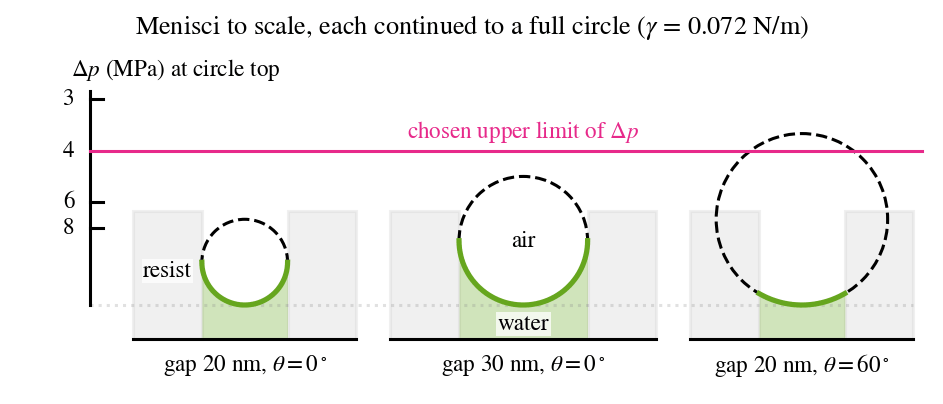

Start with a short piece of the green water surface, seen in cross-section. Surface tension $\gamma$ pulls along it at both ends. Because the piece is curved, the two pulls don't cancel: they leave a net force towards the air. At rest, the air must therefore push harder than the water, by $\Delta p=\gamma/R$, where $R$ is the radius of curvature. The long gap between resist lines adds no second curvature.

At these sizes, the water's weight is negligible, so $\Delta p$ is the same all along the surface. So is $R$, and each meniscus is a circular arc. The dashed line completes its circle.

The walls decide how much of the circle is water surface. The arc must meet them at the contact angle $\theta$, measured through the water, which fixes the diameter for a gap of width $d$:

$$2R=\frac{d}{\cos\theta}.$$

Compare the outer drawings: the gap is the same, but the flatter arc belongs to a larger circle.

All the circles rest on the dotted line, so the height of each top is its diameter. Since $\Delta p=2\gamma/(2R)$, that height can carry a pressure scale, with low pressures at the top. **A design meets the limit if its circle reaches the magenta line.** Here that takes a diameter of

$$\frac{2\times0.072\ \text{N/m}}{4\times10^{6}\ \text{Pa}}=36\ \text{nm}.$$

You can now choose what to change:

- **Gap:** at $\theta=0^\circ$, diameter and gap are equal. The space between the middle circle's top and the magenta line is the widening that design needs.
- **Resist surface:** for a 20 nm gap, $\cos\theta\le20/36$, so $\theta$ must be at least about $56^\circ$. The right-hand circle shows how little margin $60^\circ$ leaves.
- **Rinse:** halving $\gamma$ at fixed $\theta$ lowers the magenta line to 18 nm. Which circles would pass then?

This selects for pressure, with rigid walls. It doesn't guarantee upright lines: for $\theta>0^\circ$, the water surface also pulls the walls sideways, into the gap, where it meets them.